\section{p--d repulsion at the valence maximum}

In a zinc-blende crystal the anion $p$ states and part of the cation $d$ states share the same symmetry at $\Gamma$. Their coupling raises the valence maximum when the $d$ level lies below the $p$ level. This section derives the coupling $W$, the shift of the maximum and its $d$ weight, and shows why the same coupling vanishes at $\Gamma$ in rocksalt.

\subsection{Premises and conventions}

\begin{enumerate}
\item The basis consists of three $p$ orbitals on each anion and five $d$ orbitals on each cation. The orbitals are real and orthonormal, and spin--orbit coupling is omitted.
\item Anion and cation orbitals couple between nearest neighbours, with two-centre matrix elements. Each such element is invariant under rotations about the bond and under reflections in planes containing it.
\item All eight bands of this basis are filled, and their maximum is at $\Gamma$ both with and without the $p$--$d$ coupling.
\item At $\Gamma$ and without $p$--$d$ coupling, the $p$ level $E_p$ lies above the $d$ levels.
\end{enumerate}

The unit vector $\mathbf n$ points from the anion to the cation. Place an anion at the origin. With cubic lattice constant $a$, its four cation neighbours are at $(\sqrt3\,a/4)\,\mathbf n_\nu$, where
\begin{equation}
\begin{aligned}
\mathbf n_1&=\tfrac{1}{\sqrt3}(1,1,1), &
\mathbf n_2&=\tfrac{1}{\sqrt3}(1,-1,-1),\\
\mathbf n_3&=\tfrac{1}{\sqrt3}(-1,1,-1), &
\mathbf n_4&=\tfrac{1}{\sqrt3}(-1,-1,1).
\end{aligned}
\label{eq:bonds}
\end{equation}

A $p$ orbital along the unit vector $\mathbf u$ has the angular factor $\sqrt{3/4\pi}\,\mathbf u\cdot\hat{\mathbf r}$. A $d$ orbital is described by a real, symmetric, traceless matrix $Q$ through
\begin{equation}
Y_Q(\hat{\mathbf r})=\sqrt{\frac{15}{8\pi}}\;\hat{\mathbf r}\cdot Q\hat{\mathbf r}.
\label{eq:dorb}
\end{equation}
The angular average of four components of $\hat{\mathbf r}$ is
\begin{equation}
\frac{1}{4\pi}\int \hat r_i\hat r_j\hat r_k\hat r_l\,d\Omega
=\frac{1}{15}\left(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right).
\end{equation}
Since $\operatorname{tr}Q=0$, the first term drops out of the overlap of two $d$ orbitals, and the other two give
\begin{equation}
\int Y_QY_{Q'}\,d\Omega=\operatorname{tr}(QQ').
\label{eq:inner}
\end{equation}
Orthonormal $d$ orbitals therefore correspond to matrices orthonormal under the trace. The three $t_2$ orbitals have
\begin{equation}
Q^{yz}=\frac{\hat{\mathbf y}\hat{\mathbf z}^{T}+\hat{\mathbf z}\hat{\mathbf y}^{T}}{\sqrt2}
\quad\text{and its cyclic partners } Q^{zx},\,Q^{xy},
\label{eq:t2}
\end{equation}
while the two $e$ orbitals have the diagonal matrices
\begin{equation}
Q^{x^2-y^2}=\frac{\hat{\mathbf x}\hat{\mathbf x}^{T}-\hat{\mathbf y}\hat{\mathbf y}^{T}}{\sqrt2},
\qquad
Q^{3z^2-r^2}=\frac{3\hat{\mathbf z}\hat{\mathbf z}^{T}-1}{\sqrt6}.
\label{eq:e}
\end{equation}

\subsection{Matrix element of one bond}

Let $\mathbf e_1,\mathbf e_2$ complete $\mathbf n$ to an orthonormal triad. The $d$ orbitals adapted to the bond are
\begin{equation}
Q_\sigma=\frac{3\mathbf n\mathbf n^T-1}{\sqrt6},
\qquad
Q_{\pi i}=\frac{\mathbf e_i\mathbf n^T+\mathbf n\mathbf e_i^T}{\sqrt2}
\quad(i=1,2),
\end{equation}
together with two $\delta$ orbitals, whose angular momentum about the bond is $\pm2$. The $p$ orbitals contain angular momenta $0$ and $\pm1$ about the bond. Rotation invariance consequently removes the $\delta$ orbitals and every $\sigma$--$\pi$ element. Reflection in the plane of $\mathbf n$ and $\mathbf e_1$ removes the elements between different indices $i$. Two parameters remain:
\begin{equation}
V_{pd\sigma}=\langle p_{\mathbf n}|H|d_\sigma\rangle,
\qquad
V_{pd\pi}=\langle p_{\mathbf e_i}|H|d_{\pi i}\rangle .
\end{equation}

By Eq.~\eqref{eq:inner}, the components of a general orbital $Q$ on the bond orbitals are
\begin{equation}
\operatorname{tr}(QQ_\sigma)=\sqrt{\tfrac32}\;\mathbf n\cdot Q\mathbf n,
\qquad
\operatorname{tr}(QQ_{\pi i})=\sqrt2\;\mathbf e_i\cdot Q\mathbf n .
\end{equation}
The components of $p_{\mathbf u}$ are $\mathbf u\cdot\mathbf n$ and $\mathbf u\cdot\mathbf e_i$. The completeness relation of the triad gives
\begin{equation}
\sum_{i=1}^{2}(\mathbf u\cdot\mathbf e_i)(\mathbf e_i\cdot Q\mathbf n)
=\mathbf u\cdot Q\mathbf n-(\mathbf u\cdot\mathbf n)(\mathbf n\cdot Q\mathbf n).
\end{equation}
Adding the $\sigma$ and $\pi$ contributions yields the matrix element for any bond direction,
\begin{equation}
h_{\mathbf u,Q}(\mathbf n)=
A\,(\mathbf u\cdot\mathbf n)(\mathbf n\cdot Q\mathbf n)
+\sqrt2\,V_{pd\pi}\,\mathbf u\cdot Q\mathbf n,
\label{eq:h}
\end{equation}
with
\begin{equation}
A=\sqrt{\tfrac32}\,V_{pd\sigma}-\sqrt2\,V_{pd\pi}.
\label{eq:A}
\end{equation}
For $p_x$ and $d_{yz}$ one has $\mathbf n\cdot Q^{yz}\mathbf n=\sqrt2\,n_yn_z$ and $\hat{\mathbf x}\cdot Q^{yz}\mathbf n=0$, so that
\begin{equation}
h_{x,yz}(\mathbf n)=n_xn_yn_z\left(\sqrt3\,V_{pd\sigma}-2V_{pd\pi}\right).
\label{eq:xyz}
\end{equation}

\subsection{Bond sum at $\Gamma$}

For $N$ primitive cells the Bloch sums at $\Gamma$ are
\begin{equation}
|p_{\mathbf u}\rangle=\frac1{\sqrt N}\sum_{\mathbf R}|p_{\mathbf u},\mathbf R\rangle,
\qquad
|d_Q\rangle=\frac1{\sqrt N}\sum_{\mathbf R}|d_Q,\mathbf R+\boldsymbol\tau\rangle,
\end{equation}
where $\boldsymbol\tau=(\sqrt3\,a/4)\mathbf n_1$. Each anion contributes its four bonds with equal phases. The $N$ equal contributions cancel the normalisation factor $1/N$, and
\begin{equation}
\langle p_{\mathbf u}|H|d_Q\rangle=\sum_{\nu=1}^{4}h_{\mathbf u,Q}(\mathbf n_\nu).
\label{eq:sum}
\end{equation}

Equation~\eqref{eq:h} contains one or three factors of $\mathbf n$. The vectors in Eq.~\eqref{eq:bonds} add to zero, which removes the term linear in $\mathbf n$. For the cubic term, consider $n_in_jn_k$:
\begin{itemize}
\item If two indices are equal, their product is $1/3$ on every bond. The remaining component sums to zero.
\item If all three indices differ, the product is $n_xn_yn_z=1/(3\sqrt3)$ on every bond, because each $\mathbf n_\nu$ has an even number of negative components.
\end{itemize}
Hence
\begin{equation}
\sum_{\nu=1}^{4} n_{\nu i}n_{\nu j}n_{\nu k}
=\frac{4}{3\sqrt3}\,|\varepsilon_{ijk}|,
\label{eq:cubic}
\end{equation}
where $\varepsilon_{ijk}$ is the Levi-Civita symbol. Inserting this in Eq.~\eqref{eq:sum} gives
\begin{equation}
\langle p_{\mathbf u}|H|d_Q\rangle
=\frac{4A}{3\sqrt3}\sum_{ijk}|\varepsilon_{ijk}|\,u_iQ_{jk}.
\label{eq:general}
\end{equation}

The result depends on the off-diagonal elements of $Q$ alone. The $e$ matrices in Eq.~\eqref{eq:e} are diagonal, so the $e$ states do not couple to the anion $p$ states at $\Gamma$. For $\mathbf u=\hat{\mathbf x}$ the sum in Eq.~\eqref{eq:general} is $2Q_{yz}$. It equals $\sqrt2$ for $d_{yz}$ and zero for $d_{zx}$ and $d_{xy}$. Therefore
\begin{equation}
W\equiv\langle p_x|H|d_{yz}\rangle
=\frac{4\sqrt2}{3\sqrt3}\,A
=\frac43\left(V_{pd\sigma}-\frac{2}{\sqrt3}V_{pd\pi}\right).
\label{eq:W}
\end{equation}
Cyclic permutation gives the same coupling for the pairs $(p_y,d_{zx})$ and $(p_z,d_{xy})$. When $V_{pd\sigma}$ and $V_{pd\pi}$ have opposite signs, their contributions to $|W|$ add. Reversing the sign of all $d$ orbitals reverses $W$ and leaves $W^2$ unchanged.

\subsection{Reduction to a two-level problem}

The point group of zinc blende is $T_d$. At $\Gamma$ the anion $p$ sums transform as $T_2$, and the cation $d$ sums as $T_2\oplus E$. By Schur's lemma, the Hamiltonian within the $p$ set is $E_p$ times the identity. Within the $d$ set it is $E_d$ times the identity on the $t_2$ states and $E_e$ times the identity on the $e$ states, with no element between them. These three energies include hopping within each sublattice.

The eight-dimensional problem thus separates into the uncoupled $e$ doublet and three identical blocks,
\begin{equation}
H_{t_2}=\begin{pmatrix}E_p&W\\ W&E_d\end{pmatrix},
\qquad \Delta\equiv E_p-E_d>0 .
\label{eq:block}
\end{equation}
The characteristic equation $(E-E_p)(E-E_d)=W^2$ has the roots
\begin{equation}
E_\pm=\frac{E_p+E_d}{2}\pm\sqrt{\frac{\Delta^2}{4}+W^2}.
\label{eq:roots}
\end{equation}
Since $E_+\ge E_p>E_e$ and $E_+>E_-$, the root $E_+$ is the highest of the eight levels at $\Gamma$. By the third premise it is the valence maximum.

\subsection{Shift and $d$ weight}

The upward shift of the valence maximum is
\begin{equation}
\delta\equiv E_+-E_p=\sqrt{\frac{\Delta^2}{4}+W^2}-\frac{\Delta}{2}.
\label{eq:delta}
\end{equation}
The trace of the block is $E_p+E_d$, so the lower triplet moves down by the same amount, $E_-=E_d-\delta$. Substituting $E=E_p+\delta$ in the characteristic equation gives
\begin{equation}
\delta(\Delta+\delta)=W^2.
\label{eq:identity}
\end{equation}

Let the upper eigenvector have amplitudes $c_p$ and $c_d$. The first row of the eigenvalue equation is $-\delta c_p+Wc_d=0$. For $W\ne0$ this gives $c_d/c_p=\delta/W$. The coupling energy $2c_pc_dW=2c_p^2\delta$ is positive, so the valence maximum is the antibonding combination. Its $d$ weight is
\begin{equation}
w_d=\frac{c_d^2}{c_p^2+c_d^2}
=\frac{\delta^2}{W^2+\delta^2}
=\frac{\delta}{\Delta+2\delta},
\label{eq:weight}
\end{equation}
where the last step uses Eq.~\eqref{eq:identity}. Inserting Eq.~\eqref{eq:delta} gives the equivalent form
\begin{equation}
w_d=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+4W^2}}\right).
\label{eq:weight2}
\end{equation}

Expansion in $W^2/\Delta^2$ yields
\begin{equation}
\delta=\frac{W^2}{\Delta}-\frac{W^4}{\Delta^3}+\cdots,
\qquad
w_d=\frac{W^2}{\Delta^2}-\frac{3W^4}{\Delta^4}+\cdots .
\label{eq:series}
\end{equation}
The leading terms are the second-order energy shift and the corresponding $d$ weight:
\begin{equation}
\delta\simeq\frac{W^2}{E_p-E_d},
\qquad
w_d\simeq\frac{W^2}{(E_p-E_d)^2}.
\label{eq:leading}
\end{equation}
Their errors follow from Eqs.~\eqref{eq:identity} and \eqref{eq:weight}:
\begin{equation}
\frac{W^2/\Delta}{\delta}=1+\frac{\delta}{\Delta},
\qquad
\frac{W^2/\Delta^2}{w_d}=\left(1+\frac{\delta}{\Delta}\right)\left(1+\frac{2\delta}{\Delta}\right).
\label{eq:errors}
\end{equation}
Both leading terms are therefore upper bounds for $W\ne0$.

The truncation of Eq.~\eqref{eq:series} to its leading terms is illustrated in the figure, which plots the full $\delta/\Delta$ and $w_d$ against $|W|/\Delta$ together with their common leading term $W^2/\Delta^2$. No other parameter enters these curves. All three merge at weak coupling; as the coupling grows, the leading term rises above both full results, and it departs sooner from the $d$ weight than from the shift.

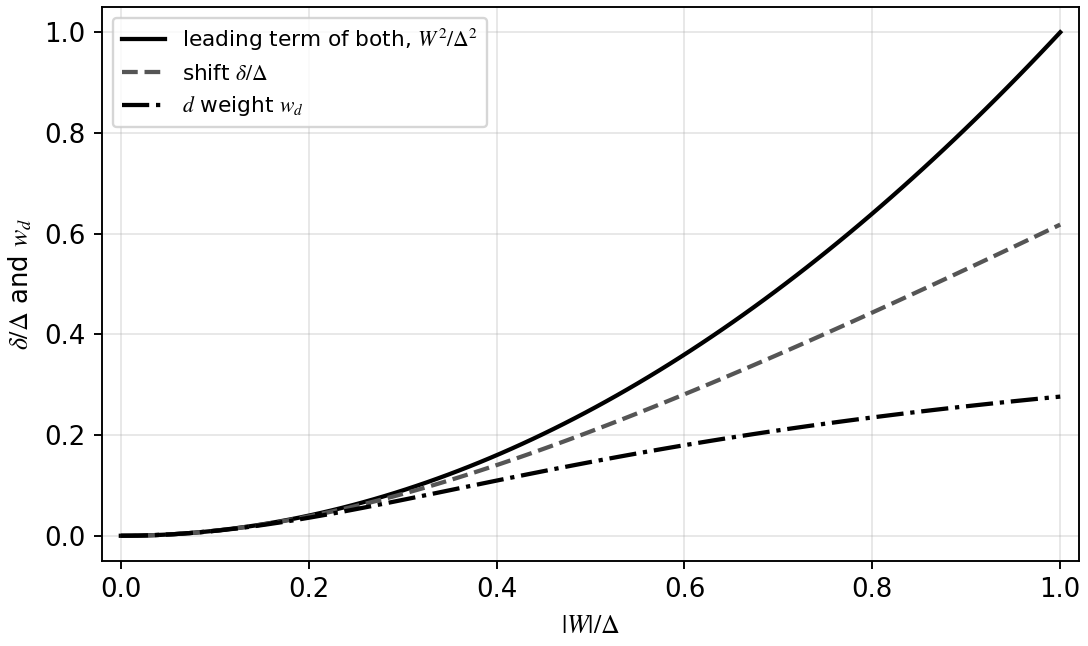

\subsection{Effect on a direct gap}

Now add one $s$ orbital per anion and per cation to the basis, and let the conduction minimum be an $s$-type state at $\Gamma$. An anion $s$ orbital couples to a cation $d$ orbital through its $\sigma$ component. The bond sum is proportional to
\begin{equation}
\sum_{\nu=1}^{4}\mathbf n_\nu\cdot Q\mathbf n_\nu
=\frac43\operatorname{tr}Q=0,
\end{equation}
because $\sum_\nu n_{\nu i}n_{\nu j}=(4/3)\delta_{ij}$. More generally, the $s$ sums at $\Gamma$ transform as $A_1$ and have no matrix element with the $T_2$ or $E$ states. Their energies are independent of $W$. With all other matrix elements held fixed, the $p$--$d$ coupling therefore reduces the direct gap by $\delta$.

\subsection{Why the coupling vanishes at $\Gamma$ in rocksalt}

In rocksalt the six cation neighbours of an anion form three pairs $\pm\mathbf n$. Equation~\eqref{eq:h} is odd in $\mathbf n$, so
\begin{equation}
h_{\mathbf u,Q}(\mathbf n)+h_{\mathbf u,Q}(-\mathbf n)=0,
\end{equation}
and the bond sum at $\Gamma$ is zero for all five $d$ orbitals. Inversion about an anion site gives the same conclusion for anion--cation hopping of any range. It maps each sublattice onto itself, reverses the sign of the $p$ sums and preserves the $d$ sums, so an inversion-symmetric Hamiltonian cannot connect them.

The cancellation is tied to the wave vector. Take $\mathbf k=(k,0,0)$ and include the phase $e^{i\mathbf k\cdot\mathbf r}$ of each cation position relative to the anion. The neighbours at $\pm(a/2)\hat{\mathbf x}$ then give
\begin{equation}
\langle p_x|H|d_{3x^2-r^2}\rangle_{\mathbf k}
=2i\,V_{pd\sigma}\sin\frac{ka}{2}.
\label{eq:rs}
\end{equation}
The other four neighbours contribute nothing, since $\hat{\mathbf x}\cdot\mathbf n=0$ and $\hat{\mathbf x}\cdot Q\mathbf n=0$ for them. The element vanishes at $k=0$ and is nonzero for $0<ka<2\pi$ if $V_{pd\sigma}\ne0$.

\subsection{Numerical illustration: zinc-blende GaN and InN models}

Two model crystals with the zinc-blende structure represent GaN and InN. Their values of $V_{pd\sigma}$, $V_{pd\pi}$ and $\Delta$ in the first three rows of the table are assumed parameters, and $E_e=E_d$ is also assumed. The derived numbers are results of these models.

For the GaN model, Eq.~\eqref{eq:W} gives
\begin{equation}
W=\frac43\left[(-1.5)-\frac{2}{\sqrt3}(0.7)\right]\,\text{eV}
=-3.08\ \text{eV}.
\end{equation}
Equation~\eqref{eq:delta} then gives $\delta=0.540$ eV. The same steps for the InN model complete the table.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & GaN model & InN model\\
\hline
$V_{pd\sigma}$ (eV), assumed & $-1.5$ & $-1.4$\\
$V_{pd\pi}$ (eV), assumed & $0.7$ & $0.6$\\
$\Delta=E_p-E_d$ (eV), assumed & $17$ & $16$\\
$W$ (eV) & $-3.08$ & $-2.79$\\
Shift $\delta$ (eV), Eq.~\eqref{eq:delta} & $0.540$ & $0.473$\\
Leading term $W^2/\Delta$ (eV) & $0.557$ & $0.487$\\
$d$ weight $w_d$ (\%), Eq.~\eqref{eq:weight} & $2.99$ & $2.79$\\
Leading term $W^2/\Delta^2$ (\%) & $3.28$ & $3.04$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:errors}, the leading term overestimates the shift by $3.18$\% in the GaN model and by $2.95$\% in the InN model. In each model the lower $t_2$ triplet lies $\delta$ below the $e$ doublet, and the valence maximum lies $\delta$ above its uncoupled position: $0.540$ eV for the GaN model and $0.473$ eV for the InN model.